**Existence of an interior optimum spreader thickness**

A heat source that covers part of a plate sends its heat sideways as well as downwards. Added thickness widens the sideways path and lengthens the downward one. This section proves that for a circular plate under a smaller coaxial disc source the two effects balance at a finite, nonzero thickness, whatever the finite positive heat transfer coefficient at the back.

**1. Premises and conventions**

The plate is a circular cylinder of radius b and thickness t, with constant isotropic conductivity k. The axial coordinate z runs from the source face, z = 0, to the cooled face, z = t. The following premises hold.

(a) The state is steady and no heat is generated inside the plate.
(b) A total power Q enters uniformly through the disc r < a of the face z = 0, where 0 < a < b. The rest of that face is insulated.
(c) The edge r = b is insulated.
(d) The back face loses the flux hθ, where θ is the temperature above that of the coolant. The coefficient h is uniform, positive, finite and independent of t.

The resistance R is the mean of θ over the source disc, divided by Q. The thickness t varies while a, b, k and h stay fixed.

Define the dimensionless quantities

ρ = r/b, ζ = z/b, ε = a/b, τ = t/b, B = hb/k.

With the source flux q = Q/(πa²), write θ = (qb/k) u. Let f(ρ) = 1 for ρ < ε and f(ρ) = 0 for ε < ρ < 1. The problem becomes

(1/ρ) ∂(ρ ∂u/∂ρ)/∂ρ + ∂²u/∂ζ² = 0,
−∂u/∂ζ = f(ρ) at ζ = 0,
−∂u/∂ζ = B u at ζ = τ,
∂u/∂ρ = 0 at ρ = 1.

If ū denotes the mean of u over ρ < ε, then R = qbū/(kQ) = bū/(πa²k). The dimensionless resistance is therefore

R̂ = πkbR = ū/ε².  (1)

**2. Radial modes**

Let δ₁ < δ₂ < … be the positive zeros of the Bessel function J₁. Since J₀′ = −J₁, each function J₀(δₙρ) has zero slope at ρ = 1. Together with the constant function, these functions form a complete orthogonal set on 0 < ρ < 1 with weight ρ (the Dini expansion theorem for a zero-slope edge).

Two integrals are needed. From d[xJ₁(x)]/dx = xJ₀(x),

∫₀^ε J₀(δₙρ) ρ dρ = ε J₁(εδₙ)/δₙ.  (2)

From J₁′ = J₀ − J₁/x,

d/dx {x²[J₀² + J₁²]/2} = x(J₀² + J₁²) + x²[−J₀J₁ + J₁J₀ − J₁²/x] = xJ₀².

Integrating from 0 to δₙ and using J₁(δₙ) = 0 gives

∫₀¹ J₀²(δₙρ) ρ dρ = J₀²(δₙ)/2.  (3)

The expansion of the source profile is f = ε² + Σ fₙJ₀(δₙρ), where sums run over n = 1, 2, … unless limits are shown. The ratio of (2) to (3) gives

fₙ = 2ε J₁(εδₙ)/[δₙ J₀²(δₙ)].  (4)

Parseval's theorem applied to f reads

ε²/2 = ε⁴/2 + Σ fₙ² J₀²(δₙ)/2.

Define

gₙ = J₁²(εδₙ)/J₀²(δₙ) ≥ 0.

Inserting (4) and dividing by ε²/2 yields an identity used twice below:

4 Σ gₙ/δₙ² = 1 − ε².  (5)

**3. The resistance as a function of thickness**

Write u = U₀(ζ) + Σ Uₙ(ζ)J₀(δₙρ). Multiply the heat equation by ρJ₀(δₙρ) and integrate over ρ. Two integrations by parts leave boundary terms proportional to ∂u/∂ρ and to J₁(δₙ) at ρ = 1, and both vanish. The amplitudes thus obey

Uₙ″ = δₙ²Uₙ, −Uₙ′(0) = fₙ, −Uₙ′(τ) = B Uₙ(τ).

With βₙ = B/δₙ, the solution is

Uₙ(ζ) = (fₙ/δₙ) [cosh δₙ(τ−ζ) + βₙ sinh δₙ(τ−ζ)] / [sinh δₙτ + βₙ cosh δₙτ].

To verify the back condition, note that at ζ = τ the numerator equals 1 and minus its derivative equals δₙβₙ = B. At ζ = 0, minus the derivative of the numerator is δₙ times the denominator, so −Uₙ′(0) = fₙ.

At the source face, Uₙ(0) = fₙφₙ/δₙ with

φₙ(τ) = [1 + βₙ tanh δₙτ] / [tanh δₙτ + βₙ].  (6)

The uniform part obeys U₀″ = 0, −U₀′ = ε² and ε² = B U₀(τ). Hence U₀(0) = ε²(τ + 1/B).

By (2), the mean of J₀(δₙρ) over the source is (2/ε²) · εJ₁(εδₙ)/δₙ = 2J₁(εδₙ)/(εδₙ). Averaging the face temperature term by term is an inner product with f, which a square-integrable expansion permits. Equation (1) then gives

R̂(τ) = τ + 1/B + (4/ε²) Σ gₙφₙ(τ)/δₙ³.  (7)

The first term is conduction straight through the full plate area, the second is the surface film over that area, and the sum is the spreading part.

**4. Behaviour at the two ends**

The large-argument forms of the Bessel functions are

J₁(x) = √(2/(πx)) [cos(x − 3π/4) + O(1/x)],
J₀²(x) + J₁²(x) = (2/(πx)) [1 + O(1/x)],
δₙ = (n + 1/4)π + O(1/n).

Because J₁(δₙ) = 0, the second form gives J₀²(δₙ) = (2/(πδₙ))[1 + O(1/n)]. It follows that

gₙ = (1/ε) cos²(εδₙ − 3π/4) + O(1/n) = (1/(2ε)) [1 − sin(2εδₙ)] + O(1/n).  (8)

The gₙ are therefore bounded.

*Continuity.* Equation (6) shows that φₙ(0) = 1/βₙ and that φₙ moves monotonically from this value towards 1, since

dφₙ/dτ = −δₙ(1 − βₙ²)/[sinh δₙτ + βₙ cosh δₙτ]²  (9)

keeps one sign, or vanishes when βₙ = 1. Thus 0 < φₙ ≤ 1 + δₙ/B for every τ ≥ 0. The terms of the sum in (7) are bounded by gₙ(1 + δₙ/B)/δₙ³, whose sum converges. By the Weierstrass test the series converges uniformly, and R̂ is continuous on τ ≥ 0, with the value at τ = 0 defined by the limit.

*Zero thickness.* Setting φₙ = δₙ/B in (7) and using (5),

R̂(0) = 1/B + (1 − ε²)/(ε²B) = 1/(ε²B).  (10)

In dimensional form R(0) = 1/(πa²h): the heat leaves through the source footprint alone.

*Large thickness.* Every term of the sum in (7) is nonnegative, so R̂(τ) ≥ τ + 1/B. This exceeds R̂(0) whenever

τ > τₘ = (1 − ε²)/(ε²B).  (11)

No thickness beyond τₘ can give the minimum.

**5. The first layer of metal lowers the resistance**

It remains to exclude τ = 0. This step needs care because B may exceed δ₁. For modes with δₙ < B, equation (9) is positive, and thickness raises their contribution. The high modes decide the matter.

From (6), with Tₙ = tanh δₙτ,

φₙ(0) − φₙ(τ) = Tₙ(1 − βₙ²)/[βₙ(βₙ + Tₙ)] = Tₙ(δₙ² − B²)/[B(B + δₙTₙ)].  (12)

Subtracting (7) at the two thicknesses and dividing by τ gives

[R̂(τ) − R̂(0)]/τ = 1 − (4/ε²) Σ (gₙ/δₙ³) (Tₙ/τ)(δₙ² − B²)/[B(B + δₙTₙ)].

Choose N so large that δ_N ≥ B. All terms with n > N are then nonnegative inside the sum, and omitting them can only raise the right-hand side. In the remaining finite sum let τ → 0, where Tₙ/τ → δₙ and Tₙ → 0. The upper limit of the difference quotient satisfies

limsup [R̂(τ) − R̂(0)]/τ ≤ 1 − (4/ε²) Σₙ₌₁ᴺ gₙ(1/B² − 1/δₙ²).

By (5), the part with 1/δₙ² is at most (1 − ε²)/ε². With S_N = g₁ + … + g_N,

limsup [R̂(τ) − R̂(0)]/τ ≤ (1/ε²)(1 − 4S_N/B²).  (13)

The next task is to show that S_N grows without bound. The phase in (8) is 2εδₙ = 2πεn + πε/2 + O(1/n). For 0 < ε < 1 the number sin πε is nonzero, and the sum of a sine in arithmetic progression obeys

|Σₙ₌₁ᴺ sin(2πεn + πε/2)| ≤ 1/sin πε.

The O(1/n) remainders add up to O(ln N). Therefore

S_N = N/(2ε) + O(ln N) → ∞.  (14)

For any finite B, a sufficiently large N makes 4S_N/B² as large as desired. Since (13) holds for every such N, the difference quotient tends to −∞ as τ → 0. There is consequently a thickness τ₁ > 0 with R̂(τ₁) < R̂(0).

The source of this infinite initial slope is the jump of the flux at the rim of the disc. Its high radial modes keep gₙ from dying out, and a thin layer of metal already smooths them.

**6. The theorem**

The continuous function R̂ attains a minimum on the closed interval from 0 to τₘ. Every thickness beyond τₘ gives more than R̂(0), so this is the minimum over all τ ≥ 0. Section 5 shows that it is lower than R̂(0), so it does not lie at τ = 0. This proves the result:

*Under premises (a) to (d), for every ratio 0 < a/b < 1 and every finite h > 0, the mean source-to-coolant resistance attains its minimum over thickness at a finite t > 0.*

The condition a < b is essential. If a = b, then ε = 1 and gₙ = J₁²(δₙ)/J₀²(δₙ) = 0. Equation (7) reduces to R̂ = τ + 1/B, which rises from τ = 0 onwards.

**7. Uniqueness and location when B < δ₁**

The theorem guarantees existence. When B < δ₁, every βₙ is below 1 and can be written βₙ = tanh cₙ with cₙ > 0. The addition theorems turn (6) into

φₙ = coth(δₙτ + cₙ).  (15)

Its second derivative with respect to τ is 2δₙ² coth(δₙτ + cₙ)/sinh²(δₙτ + cₙ) > 0. Each φₙ is strictly convex, and by (14) infinitely many gₙ are positive. Hence R̂ is strictly convex and has a single minimum, at τ = τ*.

For τ bounded away from zero, the derivatives (9) decay exponentially with n, so (7) may be differentiated term by term. The optimum is the one root of

dR̂/dτ = 1 − (4/ε²) Σ gₙ(1 − βₙ²)/{δₙ²[sinh δₙτ + βₙ cosh δₙτ]²} = 0.  (16)

By (15), the factor multiplying gₙ/δₙ² in this sum equals 1/sinh²(δₙτ + cₙ). It is bounded by 1/sinh² δₙτ and tends to that bound as B → 0. At fixed τ > 0 the sum therefore converges, by dominated convergence, and the slope tends to

D₀(τ) = 1 − (4/ε²) Σ gₙ/(δₙ² sinh² δₙτ).  (17)

D₀ increases strictly from −∞ to 1 and has one zero, τ₀. On either side of τ₀, at any chosen distance, D₀ has a definite sign, and for small enough B the slope (16) has the same sign there. Thus τ* → τ₀ as B → 0. The weak-cooling optimum depends on ε alone, so it contains neither k nor h.

**8. Illustration: an aluminium base plate in natural convection**

Consider a model aluminium base plate of radius b = 50 mm with a source of radius a = 10 mm. The conductivity is assumed to be k = 200 W/(m K). Natural convection at the back is represented by an assumed uniform coefficient h = 10 W/(m² K), held fixed as the thickness changes. The numerical results belong to this model.

The two dimensionless parameters are

ε = 0.20 and B = hb/k = 0.0025.

Since B < δ₁ = 3.832, Section 7 applies and the optimum is unique. Solving (16) gives τ* = 0.420, or

t* = 20.99 mm.

The weak-cooling condition D₀ = 0 gives 21.00 mm, which agrees with t* to better than one part in a thousand.

The film over the whole back contributes 1/(πb²h) = 12.73 K/W at every thickness. The remainder, R − 1/(πb²h), is conduction and spreading in the plate. With the first 40 modes in (7), the results are:

Thickness (mm) | R − 1/(πb²h) (K/W) | R (K/W)
2 | 0.459 | 13.19
8 | 0.150 | 12.88
20.99 (optimum) | 0.117 | 12.85
60 | 0.138 | 12.87

Doubling the number of modes changes the plate contribution at the optimum by less than one part in a thousand.

The plate contribution falls steeply at small thickness, passes through a shallow minimum at t* and then rises slowly, because the spreading part levels off while the straight-through part keeps growing. The curves show R − 1/(πb²h) and its two parts against thickness, with a = 10 mm, b = 50 mm, k = 200 W/(m K) and h = 10 W/(m² K) held fixed.

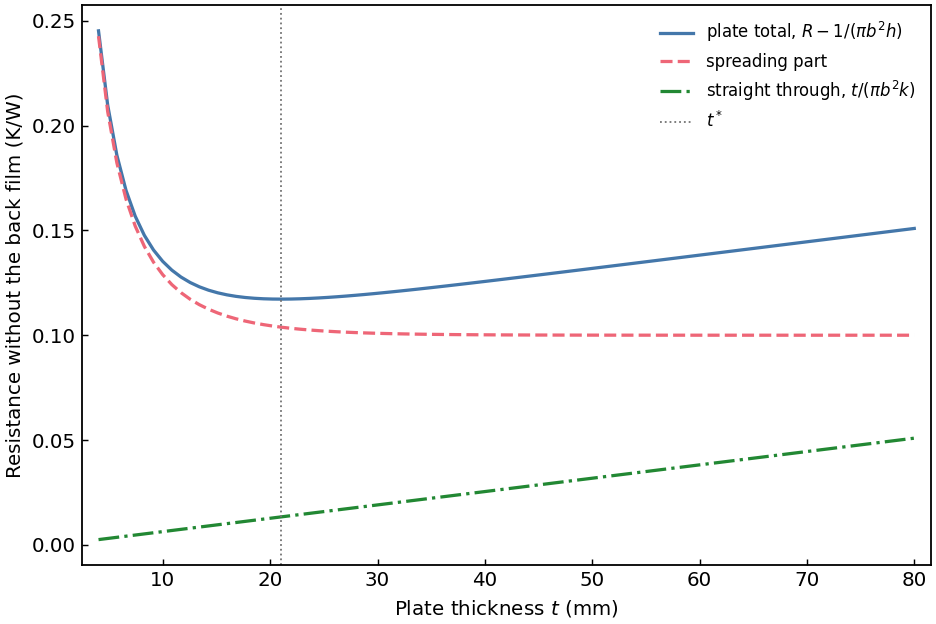

The limit of zero thickness, from (10), is R(0) = 318 K/W. At the optimum the film accounts for 99.1 percent of the total resistance. Going from 2 mm to t* lowers R by 0.342 K/W, and going on from t* to 60 mm raises it by 0.0210 K/W. The minimum thus lies inside the range of thickness, as the theorem requires.